# Continuum potential of an atomic string: phosphorus along ⟨100⟩ in silicon

An ion moving almost parallel to a row of atoms passes them at nearly equal distances. Their combined action is then described by the potential of a uniformly smeared row. The problems below derive this potential, turn it into a rule for the ion's sideways motion, and apply the rule to phosphorus in a model silicon crystal.

**Conventions.** $Z_1$ and $Z_2$ are the atomic numbers of ion and target atom, $R$ is their separation, $r$ is the distance from the row, and $z$ runs along the row. Gaussian units are used, so $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$ in SI quantities. The ion–atom interaction is Lindhard's standard potential

$$V(R)=Z_1Z_2e^2\left[\frac1R-\frac1{\sqrt{R^2+C^2a^2}}\right],$$

with screening length $a$ and a positive number $C$. The row is straight, infinite and static, with atomic spacing $d$. The ion is non-relativistic and loses no energy to electrons or to recoiling atoms.

## Problem 1: From separate atoms to one integral

**Task.** Show that the row's potential, averaged over one spacing at fixed $r$, is a line integral of $V$, and that the integral converges for $r>0$.

**Solution.** With atoms at $z=nd$, the potential of the row is

$$\Phi(r,z)=\sum_{n=-\infty}^{\infty}V\!\left(\sqrt{r^2+(z-nd)^2}\right).$$

Define $U(r)$ as its average over $0\le z\le d$. In the term with index $n$, substitute $z'=z-nd$. The integration interval becomes $-nd\le z'\le d-nd$. These intervals join end to end and cover the whole line once. All terms are positive, so sum and integral may be interchanged:

$$U(r)=\frac1d\int_0^d\Phi(r,z)\,dz=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{r^2+z^2}\right)dz .$$

For convergence, write the bracket in $V$ as

$$\frac1R-\frac1{\sqrt{R^2+C^2a^2}}=\int_0^{C^2a^2}\frac{dw}{2(R^2+w)^{3/2}}\le\frac{C^2a^2}{2R^3}.$$

The integrand thus falls at least as fast as $|z|^{-3}$ far along the row, and for $r>0$ it is finite everywhere. The integral converges.

## Problem 2: The string potential

**Task.** Evaluate the integral.

**Solution.** Each of the two terms in $V$ gives a divergent integral by itself, so integrate both to the same finite limit $L$ before subtracting. For any $\rho>0$,

$$\int_{-L}^{L}\frac{dz}{\sqrt{z^2+\rho^2}}=2\,\operatorname{arsinh}\frac L\rho
=2\ln\frac{L+\sqrt{L^2+\rho^2}}{\rho}.$$

Use $\rho=r$ for the first term and $\rho=\sqrt{r^2+C^2a^2}$ for the second. The difference is

$$2\ln\frac{\sqrt{r^2+C^2a^2}}{r}+2\ln\frac{L+\sqrt{L^2+r^2}}{L+\sqrt{L^2+r^2+C^2a^2}} .$$

As $L\to\infty$, the fraction in the second logarithm tends to 1 and that logarithm vanishes. The first equals $\ln(1+C^2a^2/r^2)$. Therefore

$$\boxed{U(r)=U_0\ln\!\left(1+\frac{C^2a^2}{r^2}\right),\qquad U_0=\frac{Z_1Z_2e^2}{d}}$$

This is Lindhard's continuum potential of an atomic string. The energy scale $U_0$ is inversely proportional to the spacing, so a more densely packed row repels more strongly at the same distance.

## Problem 3: Shape and force

**Task.** Find the behaviour of $U$ close to the string and far from it, and the force on the ion.

**Solution.** Close to the string, use the identity

$$U(r)=2U_0\ln\frac{Ca}{r}+U_0\ln\!\left(1+\frac{r^2}{C^2a^2}\right).$$

The second term vanishes as $r\to0$, which leaves the logarithmic potential of a uniformly charged line. Far away, $\ln(1+x)\to x$ for small $x$ gives

$$U(r)\to U_0\frac{C^2a^2}{r^2}\qquad(r\gg Ca).$$

The outward force follows by differentiation:

$$F(r)=-\frac{dU}{dr}=\frac{2U_0C^2a^2}{r\,(r^2+C^2a^2)} .$$

It is positive for every $r>0$, so the string repels the ion and $U$ falls steadily with distance.

## Problem 4: Transverse energy

**Task.** Show that the string potential reproduces the sideways push of the separate atoms when $r$ and the axial speed $v$ are nearly constant over one spacing. Then find how close an ion comes to an isolated string when it starts far away with kinetic energy $E$, at angle $\psi$ to the string, and is aimed at the string's axis.

**Solution.** During one spacing the ion spends a time $dz/v$ on each length $dz$. Holding $r$ and $v$ fixed, the transverse impulse is

$$\Delta p_\perp=-\frac1v\int_0^d\frac{\partial\Phi}{\partial r}\,dz=-\frac dv\frac{dU}{dr}=\frac{d\,F(r)}{v}.$$

A uniform string with potential $U$ delivers the same impulse in the time $d/v$. This justifies replacing $\Phi$ by $U$ under the stated premise.

Since $U$ does not depend on $z$, the axial momentum is conserved. Total energy is conserved too. Subtracting the constant axial kinetic energy leaves a conserved transverse energy, for an ion of mass $M$:

$$E_\perp=\frac{p_\perp^2}{2M}+U .$$

Far from the string $U=0$ and $p_\perp^2/2M=E\sin^2\psi$. At closest approach $p_\perp=0$, hence $U(r_{\min})=E\sin^2\psi$. Solving for the distance gives

$$r_{\min}=\frac{Ca}{\sqrt{\exp\!\left(E\sin^2\psi/U_0\right)-1}} .$$

A larger tilt or a larger energy brings the ion closer to the string.

## Problem 5: A channel between four strings

**Task.** Four equal parallel strings stand at distance $b$ from a channel axis, in the directions $\pm x$ and $\pm y$. An ion moves from the axis towards the string at $x=b$. Find its potential energy at displacement $s$, and show that it rises all the way to the string.

**Solution.** The distances to the strings are $b-s$, $b+s$ and, twice, $\sqrt{b^2+s^2}$. Adding the four potentials gives

$$W(s)=U(b-s)+U(b+s)+2U\!\left(\sqrt{b^2+s^2}\right).$$

By symmetry the force along $y$ is zero on this line, so an ion launched along the line stays on it.

Put $t=s^2$ and $q=b^2+t+C^2a^2$. Combining the logarithms,

$$W=U_0\ln\frac{q^2(q^2-4b^2t)}{(b^4-t^2)^2},$$

$$\frac{dW}{dt}=4U_0\left[\frac{q^2-b^2q-2b^2t}{q(q^2-4b^2t)}+\frac{t}{b^4-t^2}\right].$$

Take $0<t<b^4/b^2=b^2$. If $Ca$ were zero, $q$ would equal $b^2+t$ and the bracket would vanish, its first fraction being $-t/(b^4-t^2)$. Now raise $q$ from that value at fixed $t$:

- The numerator of the first fraction grows, because its derivative $2q-b^2$ is positive.
- The denominator is positive and grows, because $q^2>4b^2t$.

A negative fraction whose numerator rises and whose positive denominator grows moves up towards zero; once the numerator is no longer negative, the fraction is at least zero. The bracket is therefore positive for $Ca>0$, and $W$ rises from the axis to the string. An ion on this line has a single turning point on the way to the string.

## Problem 6: Phosphorus along ⟨100⟩

**Task.** A phosphorus ion ($Z_1=$ 15) has a kinetic energy of 100 keV on the axis of a ⟨100⟩ channel in model silicon ($Z_2=$ 14). Its direction is tilted by 1° from the channel axis, towards one of the four nearest strings. How close does it come to that string?

**Solution.**

**Geometry.** The model crystal has the diamond structure with an assumed cubic lattice parameter $a_c=$ 0.54 nm. Viewed along [001], its strings lie at $(a_c/4)(m,n)$, with integers $m,n$ whose sum is even. Each string has one atom per length $a_c$, so $d=a_c$. The channel axis at $(a_c/4)(1,0)$ has four nearest strings at $b=a_c/4$, arranged as in Problem 5. The model includes these four strings.

**Screening.** The model assumes $C^2=$ 3 and Lindhard's screening length

$$a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

where $a_0$ is the Bohr radius. This gives $a=$ 0.0136 nm and $Ca=$ 0.0235 nm. The energy scale is $U_0=$ 560 eV.

The potential of one string is:

| Distance $r$ (nm) | $U(r)$ (eV) |
|---|---|
| 0.02 | 487 |
| 0.05 | 112 |
| 0.10 | 30.2 |

**Turning point.** On the channel axis the four strings together give $W(0)=4U(b)=$ 67.0 eV. The transverse kinetic energy there is $E\sin^2\psi=$ 30.5 eV. Conservation of transverse energy requires

$$W(s_t)=W(0)+E\sin^2\psi .$$

The numerical root is $s_t=$ 0.0668 nm. The ion therefore turns back at

$$r_t=b-s_t$$

with $r_t=$ **0.0682 nm** from the string.

The potential energy $W(s)$ is nearly flat around the channel axis and climbs steeply towards the string. It is plotted for phosphorus in the model crystal with $a_c=$ 0.54 nm and $C^2=$ 3, together with the contribution $U(b-s)$ of the nearest string alone, which makes up a growing share of the total as the ion approaches. The horizontal line marks the conserved transverse energy for $E=$ 100 keV and a tilt of 1°, and it meets $W(s)$ at the turning point $s_t$.

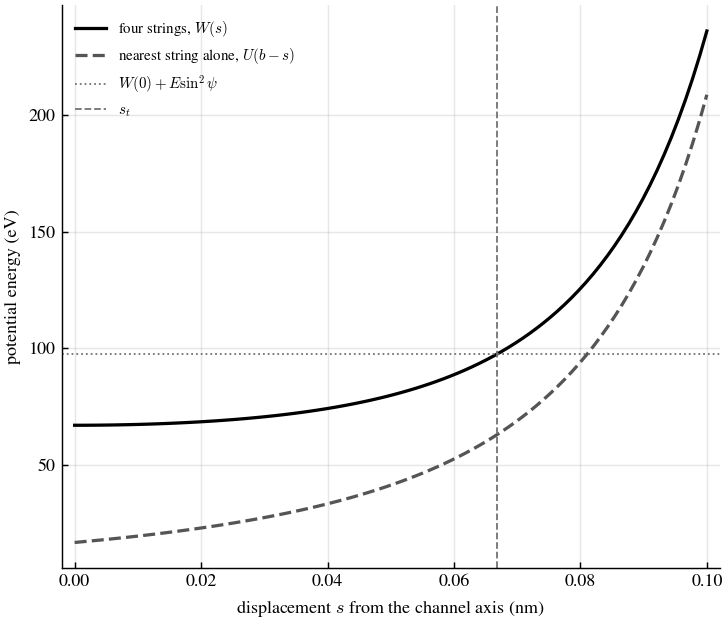

**Checking the premise.** Problem 4 required $r$ to change little over one spacing. On the channel axis the ion moves sideways by $d\tan\psi=$ 0.00943 nm per spacing, which is 0.14 times $r_t$. Near the turning point, hold the force at its value there. In half a spacing, a time $d/(2v)$ with $Mv^2=2E\cos^2\psi$, the ion moves away from its turning point by

$$\delta=\frac{1}{2}\,\frac{W'(s_t)}{M}\left(\frac{d}{2v}\right)^2=\frac{W'(s_t)\,d^2}{16E\cos^2\psi}.$$

Here $\delta=$ 2.76 × 10⁻⁴ nm, or 0.0040 times $r_t$. Both shifts are less than one fifth of the turning distance.

**Scaling the tilt.** Energy and tilt enter the turning-point equation through the product $E\sin^2\psi$. Within the continuum model, an ion with four times the energy reaches the same distance from the string when $\sin\psi$ is halved.